# Fourth-order commutator-free Magnus integrator

## 1. Premises and conventions

Let $H(t)$ be a Hermitian matrix of finite dimension, four times continuously differentiable on a closed time interval of length $T$. Put $A=-iH/\hbar$, so that $A^\dagger=-A$. The propagator is defined by

$$\partial_t U(t,t_0)=A(t)\,U(t,t_0),\qquad U(t_0,t_0)=1. \tag{1}$$

Since $\partial_t(U^\dagger U)=U^\dagger(A^\dagger+A)U=0$, it is unitary. Uniqueness of the solution gives $U(t_2,t_1)U(t_1,t_0)=U(t_2,t_0)$, hence $U(t_0,t)=U(t,t_0)^{-1}$. Differentiating this inverse gives

$$\partial_{t_0}U(t,t_0)=-U(t,t_0)\,A(t_0). \tag{2}$$

Conventions:

- One step runs from $t$ to $t+h$, with $h=\Delta t$ and midpoint $t_m=t+h/2$.
- $A_0$, $\dot A_0$, $\ddot A_0$ denote $A$ and its time derivatives at $t_m$.
- In a product the rightmost factor acts first.
- The norm is $\|M\|=\sqrt{\operatorname{tr}M^\dagger M}$. Multiplying $M$ by a unitary matrix leaves it unchanged.
- $O(h^n)$ is a term of norm at most $C|h|^n$ for sufficiently small $|h|$. Because $H$ and its first four derivatives are bounded on the interval, one constant $C$ serves for all steps.

The aim is a product of two exponentials, with no commutator in either exponent, that differs from $U(t+h,t)$ by $O(h^5)$.

## 2. The Magnus exponent through $h^4$

Hold $t_m$ fixed and define

$$W(h)=U(t_m+h/2,\;t_m-h/2)=e^{\Omega(h)}.$$

For small $h$, $W$ is near the identity, and $\Omega$ is its principal logarithm. It is anti-Hermitian because $W$ is unitary. Its expansion is the Magnus series, ordered by powers of $h$.

**Parity.** Changing the sign of $h$ exchanges the end points. Thus $W(-h)=W(h)^{-1}$ and $\Omega(-h)=-\Omega(h)$.

**Equation of motion.** By (1), (2) and the chain rule,

$$\frac{dW}{dh}=\frac12\Big[A(t_m+h/2)\,W+W A(t_m-h/2)\Big]. \tag{3}$$

As $A$ has four continuous derivatives, $W$ has five. So has $\Omega$, the logarithm being analytic near the identity. Taylor's theorem for an odd function then gives

$$\Omega=h\,\Omega_1+h^3\,\Omega_3+O(h^5). \tag{4}$$

**Coefficients.** Insert into (3) the expansions

$$W=1+hw_1+h^2w_2+h^3w_3+O(h^4),$$

$$A(t_m\pm h/2)=A_0\pm\frac h2\dot A_0+\frac{h^2}{8}\ddot A_0+O(h^3).$$

The powers $h^0$, $h^1$, $h^2$ give in turn

$$w_1=A_0,\qquad 2w_2=\tfrac12(A_0w_1+w_1A_0)=A_0^2,$$

$$3w_3=\tfrac12(A_0w_2+w_2A_0)+\tfrac14[\dot A_0,w_1]+\tfrac18\ddot A_0 .$$

Therefore

$$w_3=\tfrac16A_0^3+\tfrac1{24}\ddot A_0-\tfrac1{12}[A_0,\dot A_0].$$

Exponentiating (4) gives instead $w_1=\Omega_1$ and $w_3=\Omega_3+\Omega_1^3/6$. Comparison fixes both coefficients:

$$\Omega=hA_0+h^3\left(\frac1{24}\ddot A_0-\frac1{12}[A_0,\dot A_0]\right)+O(h^5). \tag{5}$$

## 3. A product of two exponentials

Sample $A$ at two nodes placed symmetrically about the midpoint,

$$A_1=A(t_m-ch),\qquad A_2=A(t_m+ch),\qquad 0<c\le\tfrac12 .$$

With real weights $a_\pm$, take the ansatz

$$S=e^Xe^Y,\qquad X=h(a_-A_1+a_+A_2),\qquad Y=h(a_+A_1+a_-A_2). \tag{6}$$

To first order, $S=1+2(a_++a_-)hA_0+O(h^2)$. Agreement with (5) requires $a_++a_-=1/2$, so write $a_\pm=1/4\pm d$. Then

$$X=\tfrac12P+Q,\qquad Y=\tfrac12P-Q,$$

$$P=\frac h2(A_1+A_2),\qquad Q=d\,h\,(A_2-A_1).$$

Expand the samples, the upper sign belonging to $A_1$:

$$A_{1,2}=A_0\mp ch\,\dot A_0+\frac{c^2h^2}{2}\ddot A_0\mp\frac{c^3h^3}{6}A_0^{(3)}+O(h^4).$$

Odd derivatives cancel in the sum and even ones in the difference:

$$P=hA_0+\frac{c^2}{2}h^3\ddot A_0+O(h^5),\qquad Q=2cd\,h^2\dot A_0+O(h^4). \tag{7}$$

In particular $P=O(h)$ and $Q=O(h^2)$.

## 4. Combining the exponents

For sufficiently small $X$ and $Y$, the Baker–Campbell–Hausdorff theorem gives $S=e^{\tilde\Omega}$ with the convergent series

$$\tilde\Omega=X+Y+\frac12[X,Y]+\frac1{12}\big[X-Y,[X,Y]\big]-\frac1{24}\big[Y,[X,[X,Y]]\big]+\dots$$

The dots stand for terms of degree five and higher in $X$ and $Y$. Count powers of $h$ degree by degree.

1. Degree one: $X+Y=P$.
2. Degree two: $[X,Y]=-\tfrac12[P,Q]+\tfrac12[Q,P]=-[P,Q]$, which is $O(h^3)$.
3. Degree three: since $X-Y=2Q$, the term is $-\tfrac16[Q,[P,Q]]=O(h^5)$.
4. Degree four: $[X,Y]=O(h^3)$ is commuted with two further factors, each $O(h)$, giving $O(h^5)$.
5. Higher degrees: their sum is $O(h^5)$, because $X$ and $Y$ are $O(h)$ and the series converges.

Hence $\tilde\Omega=P-\tfrac12[P,Q]+O(h^5)$. By (7), $[P,Q]=2cd\,h^3[A_0,\dot A_0]+O(h^5)$, and so

$$\tilde\Omega=hA_0+h^3\left(\frac{c^2}{2}\ddot A_0-cd\,[A_0,\dot A_0]\right)+O(h^5). \tag{8}$$

Like (5), this contains no term in $h^2$ or $h^4$.

## 5. Order conditions and the integrator

Subtract (5) from (8):

$$\tilde\Omega-\Omega=h^3\left\{\left(\frac{c^2}{2}-\frac1{24}\right)\ddot A_0-\left(cd-\frac1{12}\right)[A_0,\dot A_0]\right\}+O(h^5). \tag{9}$$

The matrices $A_0$, $\dot A_0$ and $\ddot A_0$ can be chosen independently. For the $h^3$ term to vanish for every $H(t)$, both coefficients must therefore vanish:

$$c^2=\frac1{12},\qquad cd=\frac1{12}\qquad\Longrightarrow\qquad c=d=\frac{\sqrt3}{6}.$$

On a step rescaled to $[-1,1]$ the nodes lie at $\pm2c=\pm1/\sqrt3$. These are the zeros of the Legendre polynomial of degree two, that is, the two Gauss nodes. Restoring $A=-iH/\hbar$ in (6) gives the integrator:

$$\boxed{S(t+h,t)=\exp\!\Big[-\frac{ih}{\hbar}(a_-H_1+a_+H_2)\Big]\exp\!\Big[-\frac{ih}{\hbar}(a_+H_1+a_-H_2)\Big]} \tag{10}$$

with

$$H_{1,2}=H\!\left(t+\Big(\frac12\mp\frac{\sqrt3}{6}\Big)h\right),\qquad a_\pm=\frac{3\pm2\sqrt3}{12}.$$

Its logarithm matches the Magnus series through $h^4$.

The factor that acts first puts the larger weight $a_+$ on the earlier sample $H_1$. Exchanging the two factors amounts to $d\to-d$. By (9), this leaves the defect $\tilde\Omega-\Omega=\tfrac16h^3[A_0,\dot A_0]+O(h^5)$.

## 6. Unitarity and time symmetry

**Unitarity.** The weights are real and $H_{1,2}$ are Hermitian, so $X^\dagger=-X$ and $Y^\dagger=-Y$. For any step size,

$$S^\dagger S=e^{-Y}e^{-X}e^Xe^Y=1.$$

**Time symmetry.** Apply (10) backwards, starting at $t+h$ with step $-h$. The midpoint is unchanged, while the nodes $t_m\mp ch$ change places. With $h\to-h$ and $A_1\leftrightarrow A_2$, (6) gives $X\to-Y$ and $Y\to-X$. For any step size, therefore,

$$S(t,t+h)=e^{-Y}e^{-X}=S(t+h,t)^{-1}. \tag{11}$$

A backward step undoes the forward step, as it does for $U$.

## 7. Local and global error

**Local error.** Differentiate $e^{s\tilde\Omega}e^{(1-s)\Omega}$ with respect to $s$ and integrate from 0 to 1:

$$e^{\tilde\Omega}-e^{\Omega}=\int_0^1e^{s\tilde\Omega}\,(\tilde\Omega-\Omega)\,e^{(1-s)\Omega}\,ds .$$

Both exponents are anti-Hermitian, so the outer factors are unitary and drop out of the norm. For sufficiently small $h>0$,

$$\|S(t+h,t)-U(t+h,t)\|\le\|\tilde\Omega-\Omega\|\le Ch^5. \tag{12}$$

The power cannot be raised for general $H$. Take $A(t)=B\,(t-t_m)^4$ with a constant anti-Hermitian $B\ne0$. All values of $A$ commute, so $\Omega=\int A\,dt=Bh^5/80$ over the step, whereas $\tilde\Omega=P=Bc^4h^5=Bh^5/144$. The difference is $Bh^5/180$.

**Global error.** Divide the interval into $N$ steps of size $h=T/N$. Let $S_k$ and $U_k$ be the integrator and the propagator of step $k$. The difference of the products telescopes:

$$S_N\cdots S_1-U_N\cdots U_1=\sum_{k=1}^NS_N\cdots S_{k+1}\,(S_k-U_k)\,U_{k-1}\cdots U_1 .$$

Every factor outside the bracket is unitary. The triangle inequality and (12) give

$$\varepsilon_N\equiv\|S_N\cdots S_1-U_N\cdots U_1\|\le NCh^5=CT\,h^4. \tag{13}$$

The method is thus of fourth order, under the premises of Section 1 and for sufficiently small steps.

Keeping just the first term of (5) defines the midpoint step $e^{hA_0}$. Its exponent is off by $O(h^3)$, so the same argument bounds its global error by $O(h^2)$.

## 8. Illustration: a flux-pulsed controlled-phase gate

**Model.** Two transmons are joined by a flux-tunable coupler. Assume that, in a frame with the single-qubit phases removed, $|00\rangle$, $|01\rangle$ and $|10\rangle$ are stationary, while $|11\rangle$ couples to $|20\rangle$ at a constant detuning $\Delta$. Assume also a flux pulse that produces a hyperbolic-secant coupling. In the basis $(|11\rangle,|20\rangle)$,

$$H(t)=\hbar\begin{pmatrix}0&J(t)\\J(t)&\Delta\end{pmatrix},\qquad J(t)=\frac1\tau\operatorname{sech}\frac t\tau,\qquad |t|\le\frac T2 .$$

The assumed parameters are $\tau$ = 5 ns, $\Delta/2\pi$ = 30 MHz and $T$ = 40 ns. All results below belong to this model.

With $x=t/\tau$ and $\delta=\Delta\tau$, here 0.942, the Schrödinger equation reads

$$i\psi_1'=\psi_2\operatorname{sech}x,\qquad i\psi_2'=\psi_1\operatorname{sech}x+\delta\,\psi_2 .$$

**Reference solution.** Using $(\tanh x)'=\operatorname{sech}^2x$ and $(\operatorname{sech}x)'=-\operatorname{sech}x\tanh x$, substitution shows that both columns of

$$V(x)=\frac1{\sqrt{1+\delta^2}}\begin{pmatrix}\tanh x-i\delta&i\,e^{-i\delta x}\operatorname{sech}x\\ i\operatorname{sech}x&e^{-i\delta x}(\tanh x+i\delta)\end{pmatrix}$$

solve these equations. The columns are orthogonal, and they are normalised because $\tanh^2x+\operatorname{sech}^2x=1$. The gate is therefore

$$U_g=V(L)\,V(-L)^\dagger,\qquad L=\frac{T}{2\tau}.$$

Its conditional phase $\varphi=\arg\langle11|U_g|11\rangle$ is 1.629 rad. Its leakage probability $|\langle20|U_g|11\rangle|^2$ is 0.00279.

**Propagation.** Here $H$ is linear in $J$, and $2(a_++a_-)=1$. Each step (10) is thus a pair of evolutions of duration $h/2$ at constant coupling: first $2(a_+J_1+a_-J_2)$, then $2(a_-J_1+a_+J_2)$, where $J_{1,2}$ are the values at the nodes. Because $H$ is real, symmetric and even in $t$, for even $N$ the product over $t<0$ is the transpose of the product over $t>0$.

The table compares $\varepsilon_N$ with the error $\varepsilon^{\rm mid}_{2N}$ of $2N$ midpoint steps of size $h/2$, so that both methods use $2N$ exponentials. The order estimate $p$ is the base-2 logarithm of the preceding error divided by the current one.

| $N$ | $h$ (ns) | $\varepsilon_N$ | $p$ | $\varepsilon^{\rm mid}_{2N}$ | $p$ (midpoint) |
|---|---|---|---|---|---|
| 8 | 5 | 5.82 × 10⁻⁴ | – | 0.0111 | – |
| 16 | 2.50 | 7.20 × 10⁻⁵ | 3.01 | 0.00278 | 2.00 |
| 32 | 1.25 | 4.57 × 10⁻⁶ | 3.98 | 6.94 × 10⁻⁴ | 2.00 |

On the last halving the estimates round to 4 and 2, the orders derived in Section 7. In each row the integrator (10) has the smaller error. At $N=32$ it is smaller by a factor of 150, and the conditional phase differs from $\varphi$ by 1.6 × 10⁻⁶ rad.

The gap between the two methods widens as the step shrinks: the midpoint errors follow $h^2$ at all three step sizes, while those of the integrator (10) follow $h^4$ at the two smaller ones and fall below that line at $h$ = 5 ns. The points are the tabulated errors on logarithmic axes, with $2N$ exponentials for either method, at $\tau$ = 5 ns, $\Delta/2\pi$ = 30 MHz and $T$ = 40 ns. The lines are the power laws of Section 7, drawn through the points for $N=32$.

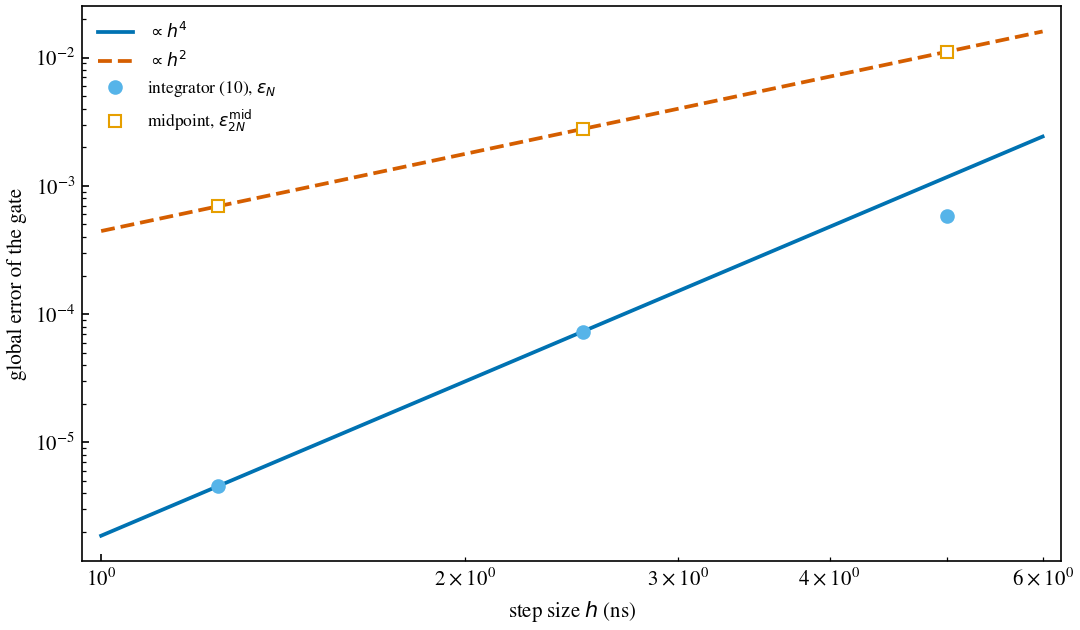

